APPARENT MOBILITY AND THE BALLISTIC MOBILITY LIMIT

STATEMENT

A two-dimensional channel of length L and width W joins two contacts at temperature T. Its carriers are nondegenerate, with uniform equilibrium sheet density n. Let λ be the mean free path for backscattering, independent of energy, so that the channel transmits a carrier with probability

P = λ/(λ + L).

To first order in the drain voltage V, the current then has the drift form

I = (W/L) q n μ_app V, with 1/μ_app = 1/μ + 1/μ_B,

where

μ = q v_T λ/(2kT) and μ_B = q v_T L/(2kT).

Here μ is the mobility of the same channel in the limit of large L. The ballistic mobility μ_B contains the channel length, the temperature and the carrier mass, but no scattering length.

CONVENTIONS

The elementary charge q is positive, and I and V are magnitudes, so the formulas hold for electrons and for holes. k is the Boltzmann constant. The band is parabolic and isotropic with effective mass m. Its degeneracy g counts spin and valleys together. The x axis runs from source (x = 0) to drain (x = L). The thermal velocity v_T is the equilibrium mean of |v_x|:

v_T = √(2kT/(πm)).

With this value, μ_B = qL/√(2πmkT). The channel length is set equal to the gate length, and contact resistance outside the channel is left out of the model.

CONSEQUENCES

Dividing the two definitions gives μ/μ_B = λ/L. Hence

μ_app/μ = L/(L + λ) = 1 − P, and μ_app/μ_B = P.

The apparent mobility lies below both μ and μ_B. At L = λ the two are equal and μ_app is half of either. For L much larger than λ it tends to μ, and for L much smaller than λ it tends to μ_B.

The channel resistance R = V/I obeys

R W = L/(q n μ) + 2kT/(q² n v_T) = (L + λ)/(q n μ).

The first term grows with length. The second is the ballistic resistance, which remains as L goes to zero. It equals the resistance of an added length λ of long-channel material.

MODEL OF A MONOLAYER WSe₂ TRANSISTOR

The gate length is 100 nm, the temperature 300 K and the drain voltage 1 mV. The model assumes an effective mass of 0.4 free-electron masses, a degeneracy g = 2, a long-channel mobility μ = 100 cm²/(V s) and a sheet density n = 10¹¹ cm⁻². The results below belong to this model.

Thermal velocity: v_T = 8.51 × 10⁴ m/s
Ballistic mobility: μ_B = 1650 cm²/(V s)
Mean free path: λ = 2kTμ/(q v_T) = 6.08 nm
Transmission: P = 0.0573
Apparent mobility: μ_app = 94.3 cm²/(V s)
Current per width: I/W = 0.0151 A/m

With all other parameters held, the gate length changes the mobilities as follows.

L (nm) | μ_B (cm²/(V s)) | μ_app (cm²/(V s)) | P
10 | 165 | 62.2 | 0.378
30 | 494 | 83.2 | 0.168
100 | 1650 | 94.3 | 0.0573
300 | 4940 | 98.0 | 0.0199

Halving the 100 nm gate at fixed n and W multiplies R by (L/2 + λ)/(L + λ) = 0.529. The factor exceeds 1/2 because the ballistic term does not shrink with L.

Gate length L is varied in the plot of μ_app, μ_B and μ, with T = 300 K, an effective mass of 0.4 free-electron masses and μ = 100 cm²/(V s) held fixed. The apparent mobility follows μ_B in short channels and levels off toward μ in long ones. The two limits cross at L = λ = 6.08 nm, where μ_app is half of either.

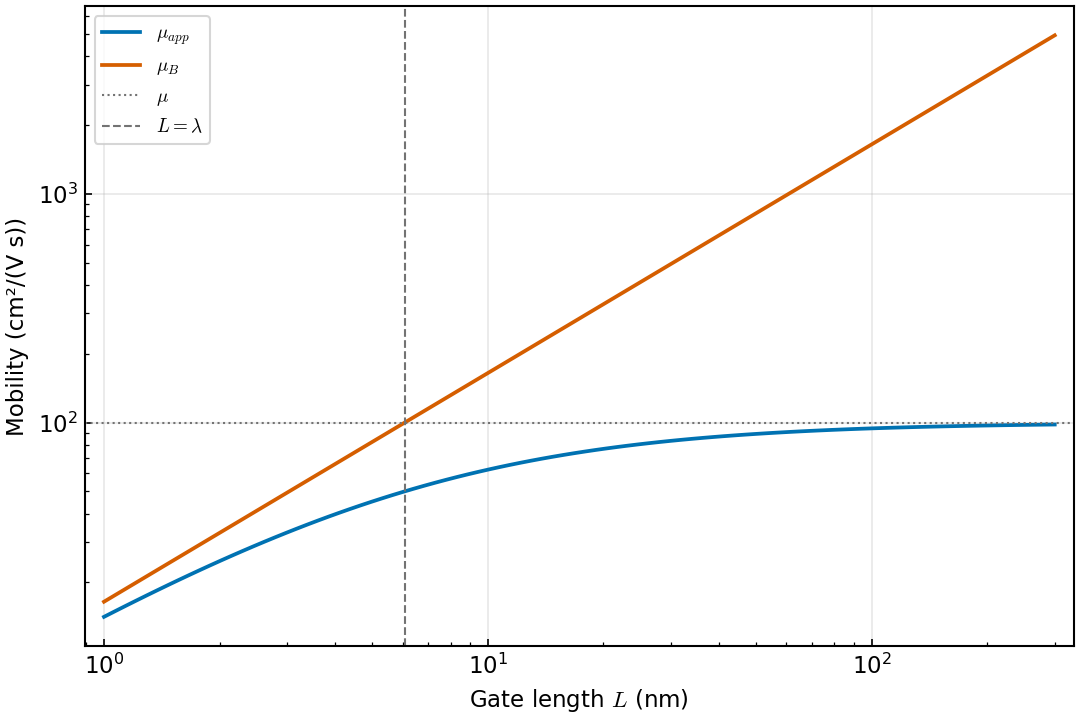

FINDING μ AND λ FROM TWO GATE LENGTHS

Since L/μ_app = (L + λ)/μ, the quantity L/μ_app is linear in L, with slope 1/μ. Two transistors that share n, T, m and λ therefore give

μ = (L₂ − L₁)/(L₂/μ_app,2 − L₁/μ_app,1),
λ = μ L₁/μ_app,1 − L₁.

Take the made-up readings 90 cm²/(V s) at L₁ = 50 nm and 95 cm²/(V s) at L₂ = 100 nm, both at 300 K. They give μ = 101 cm²/(V s) and λ = 5.88 nm. The thermal velocity follows as v_T = 2kTμ/(qλ) = 8.84 × 10⁴ m/s.

FIRST DERIVATION: COUNTING MODES BETWEEN TWO CONTACTS

Step 1. The current. Measure the energy E from the band edge. The Landauer formula for two ideal contacts is

I = (q/h) ∫₀^∞ P M(E) [f_S(E) − f_D(E)] dE,

where f_S and f_D are the occupations in source and drain. M(E) is the number of modes. At energy E the wave number is K = √(2mE)/ħ. Transverse wave numbers run from −K to K with spacing 2π/W, so

M(E) = g W K/π = g W √(2mE)/(πħ).

The prefactor is q/h because g already includes spin.

Step 2. Small voltage. The electrochemical potentials of the contacts differ by qV. To first order,

f_S − f_D = qV (−∂f/∂E),

with f the equilibrium occupation. A shift of the band edge caused by V changes M, but M multiplies a difference that is already of first order. The shift thus enters the current in second order.

Step 3. Nondegenerate carriers. Write η = E_F/(kT), with the Fermi energy E_F measured from the band edge. For η far below zero, f = exp(η − E/kT) and −∂f/∂E = f/(kT). The energy integral is

∫₀^∞ √E exp(−E/kT) dE = (√π/2)(kT)^(3/2).

The conductance G = I/V becomes

G = (q²/h) P [g W √(2m)/(πħ)] (√π/2) √(kT) exp(η).

Step 4. Replace η by the density. The two-dimensional density of states is gm/(2πħ²) per area and energy, so

n = N exp(η), with N = g m kT/(2πħ²).

Dividing G by W n and using h = 2πħ gives

G/(W n) = q² P/√(2πmkT) = q² P v_T/(2kT).

The degeneracy g has cancelled.

Step 5. Drift form. The apparent mobility is defined by G = (W/L) q n μ_app. Therefore

μ_app = [q v_T L/(2kT)] P = μ_B P.

Insert P = λ/(λ + L) and take the reciprocal:

1/μ_app = (1/μ_B)(1 + L/λ) = 1/μ_B + 2kT/(q v_T λ).

The last term is free of L, while 1/μ_B tends to zero as L grows. The last term is therefore the reciprocal of the long-channel mobility, 1/μ. This proves the statement.

Check of the nondegenerate limit. With the Fermi function kept, n = N ln(1 + exp η). Integration by parts and the substitution E = kT z² turn the integral of √E (−∂f/∂E) into

√(kT) ∫₀^∞ dz/[1 + exp(z² − η)].

At equal n and equal P, the ratio of this conductance to the nondegenerate one is

(2/√π) ∫₀^∞ dz/[1 + exp(z² − η)] / ln(1 + exp η).

In the model transistor n/N = 0.0231 and the ratio is 0.9952. The full Landauer integral, with Fermi functions displaced by ±qV/2, gives 0.0150 A/m. The drift form gives 0.0151 A/m.

SECOND DERIVATION: CURRENT FLUCTUATIONS AT EQUILIBRIUM

This route applies no voltage. It obtains the conductance from the motion of carriers in equilibrium and does not take P as given.

Step 1. Conductance from noise. For a classical system in equilibrium, the fluctuation–dissipation theorem gives the zero-frequency conductance as

G = (1/kT) ∫₀^∞ ⟨I(0) I(t)⟩ dt.

For I, use the particle current averaged over all sections of the channel:

I(t) = (q/L) Σ v_x,i(t),

summed over the carriers inside. By charge conservation, this average differs from the current at the drain end by the time derivative of (1/L)∫ x ρ dx, where ρ is the charge per length. That integral has a finite variance, so its time derivative adds nothing to the noise at zero frequency.

Step 2. One carrier at a time. Carriers are independent and have zero mean velocity, so products of different carriers average to zero. A carrier that reaches a contact is absorbed and loses its memory. For a carrier starting at x, the time integral of its velocity is X − x, where X is the end at which it first leaves: 0 or L. With nW carriers per length,

G = [q² n W/(kT L²)] ∫₀^L ⟨v_x (X − x)⟩ dx,

where v_x is the initial velocity. Since ⟨v_x⟩ = 0, the term in x vanishes and ⟨v_x X⟩ remains.

Step 3. Exit probabilities. In each interval dx that it crosses, a carrier reverses its x direction with probability dx/λ, whatever its speed. Let h₊(x) be the probability that a carrier at x moving toward the drain finally leaves at the drain. Let h₋(x) be the same probability for a carrier moving toward the source. Following each carrier over one interval gives

h₊(x) = (1 − dx/λ) h₊(x + dx) + (dx/λ) h₋(x),
h₋(x) = (1 − dx/λ) h₋(x − dx) + (dx/λ) h₊(x).

To first order in dx, both become

dh₊/dx = dh₋/dx = (h₊ − h₋)/λ.

The difference Δ = h₊ − h₋ is therefore constant. A carrier moving toward the source at x = 0 leaves there, so h₋(0) = 0 and

h₋(x) = Δ x/λ, h₊(x) = Δ (1 + x/λ).

A carrier moving toward the drain at x = L leaves there, so h₊(L) = 1. This fixes

Δ = λ/(λ + L).

Step 4. The average. The mean exit position is L h₊ for a start toward the drain and L h₋ for a start toward the source. In the Maxwell distribution each direction contributes v_T/2 to the mean of |v_x|. Hence

⟨v_x X⟩ = (v_T/2) L (h₊ − h₋) = (v_T/2) Lλ/(λ + L).

This does not depend on x, so the integral over the channel multiplies it by L:

G = [q² n W/(kT)] (v_T/2) λ/(λ + L).

Step 5. Mobility. From μ_app = G L/(W q n),

μ_app = (q/kT) (v_T/2) Lλ/(L + λ).

This is an Einstein relation with diffusion coefficient v_T ℓ/2 and effective path ℓ given by 1/ℓ = 1/λ + 1/L. Taking the reciprocal,

1/μ_app = 2kT/(q v_T λ) + 2kT/(q v_T L).

The first term is the limit of large L, which is 1/μ. The second is 1/μ_B. The statement is proved again.

WHAT EACH ROUTE ASSUMES

Both routes assume nondegenerate carriers, a response linear in V, a uniform equilibrium density along the channel, an energy-independent λ, and contacts that absorb every arriving carrier and inject an equilibrium distribution.

The first route further assumes the Landauer formula, a parabolic isotropic band for the mode count, and the transmission P = λ/(λ + L) for every mode. It does not ask how scattering produces this P.

The second route further assumes classical, mutually independent carriers in a fixed potential, the fluctuation–dissipation theorem, and scattering that reverses direction with probability dx/λ and preserves the Maxwell distribution. The band enters through the mean of |v_x|. The transmission is a result here: a carrier injected at the source reaches the drain with probability h₊(0) = λ/(λ + L), which is the P that the first route takes as a premise.